# Getting emissivity from a reflectance measurement

> I want the thermal emission of a hot sample towards +30°, but I only have a lamp and a reflectance setup. Can I get the number from a plot like this, and which side does the lamp go on?

Yes, and the black dots decide the side. The plot is calculated for a model material, smooth and opaque, whose response is gyrotropic, as in a magnetized conductor. It covers one frequency and p-polarized light (electric field in the plane of incidence). Find the dot at +30° and see which line runs through it.

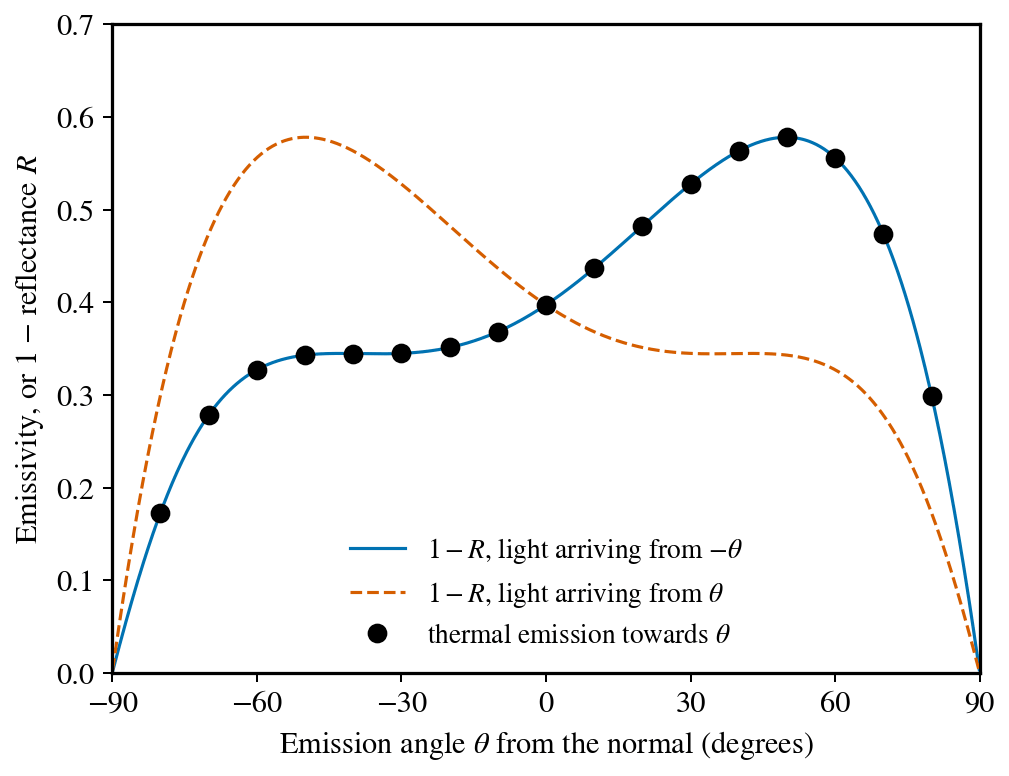

The legend entry for that line gives your lamp position. At +30° the line stands at about 0.53, so your detector should find a reflectance of about 0.47, and

$$\text{emissivity} = 1 - R \approx 1 - 0.47 = 0.53.$$

With the lamp on the other side, you would get the other line, about 0.35. Your emissivity would then be about a third too low.

The reason is a balance of light. Put the sample in a closed oven at its own temperature. The light leaving towards +30° must add up to black-body radiation. Nothing shines through an opaque sample, so that light has two parts: what the sample emits that way, and what it reflects that way. A smooth surface reflects like a mirror, so the reflected part came in from −30°. Hence the emissivity and *that* reflectance sum to 1.

The other line also means something: it is the fraction absorbed when light arrives from +30°. So this sample emits towards +30° more than it absorbs from there. Compare the dots with the dashed line at −30°: the imbalance is reversed and equally large, so over the pair of directions the oven stays in balance.

First check that your own sample is mirror-smooth and opaque: scattered or transmitted light would be miscounted as emission. Then measure $R$ with the lamp at −30° and at +30°. If the results differ, keep the first for emission towards +30°. The crossing of the two lines shows the one direction, short of grazing, where you needn't choose.